# Semi-implicit Poisson equation for transient drift-diffusion

**Conventions.** The elementary charge is $q>0$, the field is $\mathbf E=-\nabla\psi$, and $\rho$ is the net charge density, fixed charge included. The permittivity $\varepsilon>0$ does not depend on time. The conductivity is $\sigma=q(\mu_n n+\mu_p p)\ge 0$, with electron and hole densities $n,p$ and mobilities $\mu_n,\mu_p$. A time step has length $\Delta t$; "old" and "new" denote its start and end.

## Problem 1. The dielectric limit

In a region with uniform $\varepsilon$ and $\sigma$, diffusion is neglected. Find the decay law of $\rho$ in continuous time. Then find the largest stable $\Delta t$ when the drift current is computed from the old field.

### Solution

Charge conservation, $\partial_t\rho=-\nabla\cdot(\sigma\mathbf E)$, and Poisson's equation, $\nabla\cdot\mathbf E=\rho/\varepsilon$, give

$$\frac{\partial\rho}{\partial t}=-\frac{\rho}{\tau_d},\qquad \tau_d=\frac{\varepsilon}{\sigma}.$$

The charge decays as $e^{-t/\tau_d}$. With the old field, one step gives

$$\rho_{\rm new}=\rho_{\rm old}-\Delta t\,\frac{\sigma}{\varepsilon}\rho_{\rm old}=(1-r)\,\rho_{\rm old},\qquad r=\frac{\Delta t}{\tau_d}.$$

The charge does not grow if $-1\le 1-r\le 1$. Since $r>0$, this requires

$$\Delta t\le 2\tau_d .$$

For $\tau_d<\Delta t\le2\tau_d$ the factor is negative, so the charge changes sign at each step.

## Problem 2. Predicting the charge inside Poisson's equation

Now let $\varepsilon$ and $\sigma$ vary in space. Take $\sigma$ and the diffusion current from the old carrier densities, but take the drift field at the new time. Derive the equation for $\psi_{\rm new}$. Fixed charge stays constant during the step, and recombination removes electrons and holes in pairs.

### Solution

Pair recombination leaves $\rho$ unchanged, so currents alone change the charge. The diffusion current density is

$$\mathbf J_{\rm diff}=q(D_n\nabla n-D_p\nabla p),$$

where $D_n,D_p$ are the diffusion coefficients. The predicted charge is

$$\rho_{\rm new}=\rho_{\rm old}+\Delta t\,\nabla\cdot(\sigma\nabla\psi_{\rm new})-\Delta t\,\nabla\cdot\mathbf J_{\rm diff,old}.$$

Insert this into $-\nabla\cdot(\varepsilon\nabla\psi_{\rm new})=\rho_{\rm new}$ and move the term containing $\psi_{\rm new}$ to the left:

$$-\nabla\cdot\big[(\varepsilon+\Delta t\,\sigma)\nabla\psi_{\rm new}\big]=\rho_{\rm old}-\Delta t\,\nabla\cdot\mathbf J_{\rm diff,old}.$$

When diffusion is neglected, this becomes

$$\boxed{-\nabla\cdot\big[(\varepsilon+\Delta t\,\sigma)\nabla\psi_{\rm new}\big]=\rho_{\rm old}}$$

The equation is linear in $\psi_{\rm new}$. The carriers are then moved with the same current $-\sigma\nabla\psi_{\rm new}$, so that the net charge, fixed charge included, equals the predicted charge. Problems 3 to 5 use this update and neglect diffusion.

## Problem 3. The uniform region

Find the charge factor per step of the boxed equation for uniform $\varepsilon$ and $\sigma$. Compare it with the decay law of Problem 1.

### Solution

The coefficient can be taken out of the divergence:

$$-\nabla^2\psi_{\rm new}=\frac{\rho_{\rm old}}{\varepsilon+\Delta t\,\sigma}.$$

Multiplication by $\varepsilon$ gives the new charge:

$$\boxed{\rho_{\rm new}=\frac{\rho_{\rm old}}{1+\Delta t/\tau_d}}$$

The factor lies between 0 and 1 for every $\Delta t>0$. The charge therefore decays without a change of sign.

Stability does not make the step accurate. For small $r$,

$$\frac1{1+r}-e^{-r}=\frac{r^2}{2}+O(r^3),$$

so the error per step is of second order and the error at a fixed time is of first order in $\Delta t$. Since $e^r>1+r$ for $r>0$, the computed decay is slower than the continuous one.

The old-field factor $1-r$ changes sign at $r=1$ and passes the stability limit $-1$ at $r=2$, whereas the new-field factor $1/(1+r)$ stays positive and lies above the continuous decay $e^{-r}$. The plot shows the three factors against $r=\Delta t/\tau_d$ for uniform $\varepsilon$ and $\sigma$, with diffusion neglected.

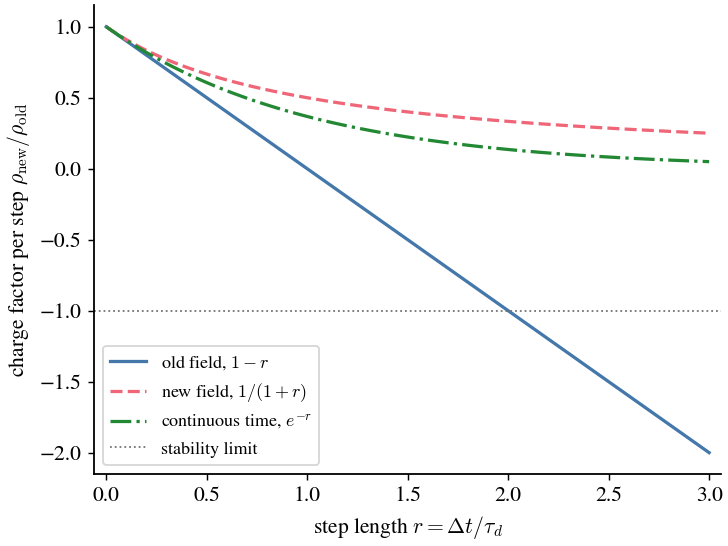

| $r=\Delta t/\tau_d$ | old field, $1-r$ | new field, $1/(1+r)$ | continuous time, $e^{-r}$ |
|---|---|---|---|
| 0.5 | 0.500 | 0.667 | 0.607 |
| 3 | −2 | 0.250 | 0.0498 |
| 10 | −9 | 0.0909 | 4.54 × 10⁻⁵ |

## Problem 4. Stability with nonuniform conductivity

A one-dimensional grid has spacing $h$ and faces $j=1,\dots,M$ between neighbouring nodes. Face $j$ carries the field $E_j$, permittivity $\varepsilon_j$ and conductivity $\sigma_j\ge0$. Consider a perturbation with zero potential at both contacts and prescribed $\sigma_j$. Show that its field energy per area, $W=\tfrac12\sum_j h\,\varepsilon_jE_j^2$, cannot grow.

### Solution

Let a prime mark new values. The charge per area at the node between faces $j$ and $j+1$ is $\varepsilon_{j+1}E_{j+1}-\varepsilon_jE_j$. The discretised boxed equation is

$$(\varepsilon_{j+1}+\Delta t\,\sigma_{j+1})E'_{j+1}-(\varepsilon_j+\Delta t\,\sigma_j)E'_j=\varepsilon_{j+1}E_{j+1}-\varepsilon_jE_j .$$

Hence the same constant $C$ holds on all faces:

$$(\varepsilon_j+\Delta t\,\sigma_j)E'_j-\varepsilon_jE_j=C. \tag{A}$$

Here $C/\Delta t$ is the sum of conduction and displacement current densities. Multiply (A) by $hE'_j$ and sum over the faces. The right side vanishes because $\sum_j hE'_j=0$ between contacts at equal potential:

$$\sum_j h(\varepsilon_j+\Delta t\,\sigma_j)E_j'^2=\sum_j h\,\varepsilon_jE_jE'_j .$$

With $E_jE'_j=\tfrac12\big[E_j^2+E_j'^2-(E_j-E'_j)^2\big]$ this becomes

$$W'=W-\Delta t\sum_j h\,\sigma_jE_j'^2-\tfrac12\sum_j h\,\varepsilon_j(E_j-E'_j)^2\le W .$$

The first subtracted term is the Joule heat and the second is numerical damping. Neither is negative, so $W'\le W$ for every $\Delta t>0$.

## Problem 5. Drift layer of a SiC power MOSFET during turn-off

Model the n-type drift layer as one-dimensional, with length $L=$ 10 µm and donor density $N=$ 10¹⁶ cm$^{-3}$. Its relative permittivity is assumed to be 10 and its electron mobility is assumed to be 900 cm$^2$/(V s). The numerical results therefore belong to this model.

The channel is off. A layer $0<x<w$ next to the body is fully depleted and has $\sigma=0$. The remainder, of length $\ell=L-w$, is neutral, has $\sigma=q\mu_nN$ and starts with zero field. The voltage drop in the body is set to zero.

The junction voltage, built-in part included, ramps from 0 to 600 V at 20 V/ns. At $V=$ 400 V, a step of $\Delta t=$ 100 ps is taken. Find the voltage left across the neutral part and the movement of the depletion edge. Compare with the step that uses the old charge in Poisson's equation.

### Solution

**Starting state.** Let $F=-E$ be the field pointing towards the body. In the depleted layer $F=qN(w-x)/\varepsilon$, and integration gives

$$V=\frac{qNw^2}{2\varepsilon},\qquad w=\sqrt{\frac{2\varepsilon V}{qN}} .$$

Here $w=$ 6.65 µm. At the end of the ramp the width is 8.14 µm, still less than $L$, so a neutral part remains throughout. Its relaxation time is $\tau_d=\varepsilon/(q\mu_nN)=$ 0.614 ps, and the chosen step has $r=$ 163.

**Semi-implicit step.** The voltage increment is $\Delta V=$ 2 V. Let $\Delta F_d$ be the field increment in the depleted layer and $F_n$ the new field in the neutral part. Relation (A), written for $F$, and the voltage condition give

$$\varepsilon\,\Delta F_d=(\varepsilon+\Delta t\,\sigma)F_n,\qquad w\,\Delta F_d+\ell F_n=\Delta V .$$

The first equation is $\Delta F_d=(1+r)F_n$. Since $(1+r)w+\ell=L+rw$,

$$F_n=\frac{\Delta V}{L+rw},\qquad \Delta V_n=\ell F_n=\frac{\ell\,\Delta V}{L+rw}.$$

The charge per area uncovered at the edge is

$$Q=\varepsilon(\Delta F_d-F_n)=\frac{r\,\varepsilon\,\Delta V}{L+rw}.$$

Removing the electrons from a slice $\Delta w$ uncovers $qN\Delta w$, so

$$\boxed{\Delta w=\frac{\varepsilon\,\Delta V}{qN}\,\frac{r}{L+rw}}$$

For $r\to\infty$ this tends to $\varepsilon\Delta V/(qNw)=(dw/dV)\,\Delta V$, the quasi-static shift to first order in $\Delta V$.

**Step with the old charge.** Poisson's equation with the old charge raises the field by $\Delta V/L$ everywhere. The drift current then uncovers $Q=\Delta t\,\sigma\,\Delta V/L=r\,\varepsilon\,\Delta V/L$. This is larger than the semi-implicit charge by the factor $1+rw/L$.

| Step | Voltage across neutral part (mV) | Edge shift (nm) |
|---|---|---|
| semi-implicit | 6.13 | 16.5 |
| old charge | 670 | 1800 |
| quasi-static, first order | 0 | 16.6 |

**Repeated steps.** Hold the bias, $w$ and $\sigma$ fixed after the increment. The voltage condition gives $F_n=(\Delta V-wQ/\varepsilon)/L$, and the charge changes by $\Delta t\,\sigma F_n$ per step. The deviation of $Q$ from $\varepsilon\Delta V/w$ is then multiplied by

$$1-\frac{rw}{L}=\text{ }$$ −107 with the old field, and by

$$\frac{1}{1+rw/L}=\text{ }$$ 0.00915 with the new field. The first deviation grows with alternating sign; the second decays.

**Step count.** At the chosen $\Delta t$ the full ramp takes 300 steps. The limit $\Delta t\le2\tau_d$ of Problem 1 would require at least 2.44 × 10⁴ steps. For prescribed $\sigma$, the semi-implicit equation removes this stability limit.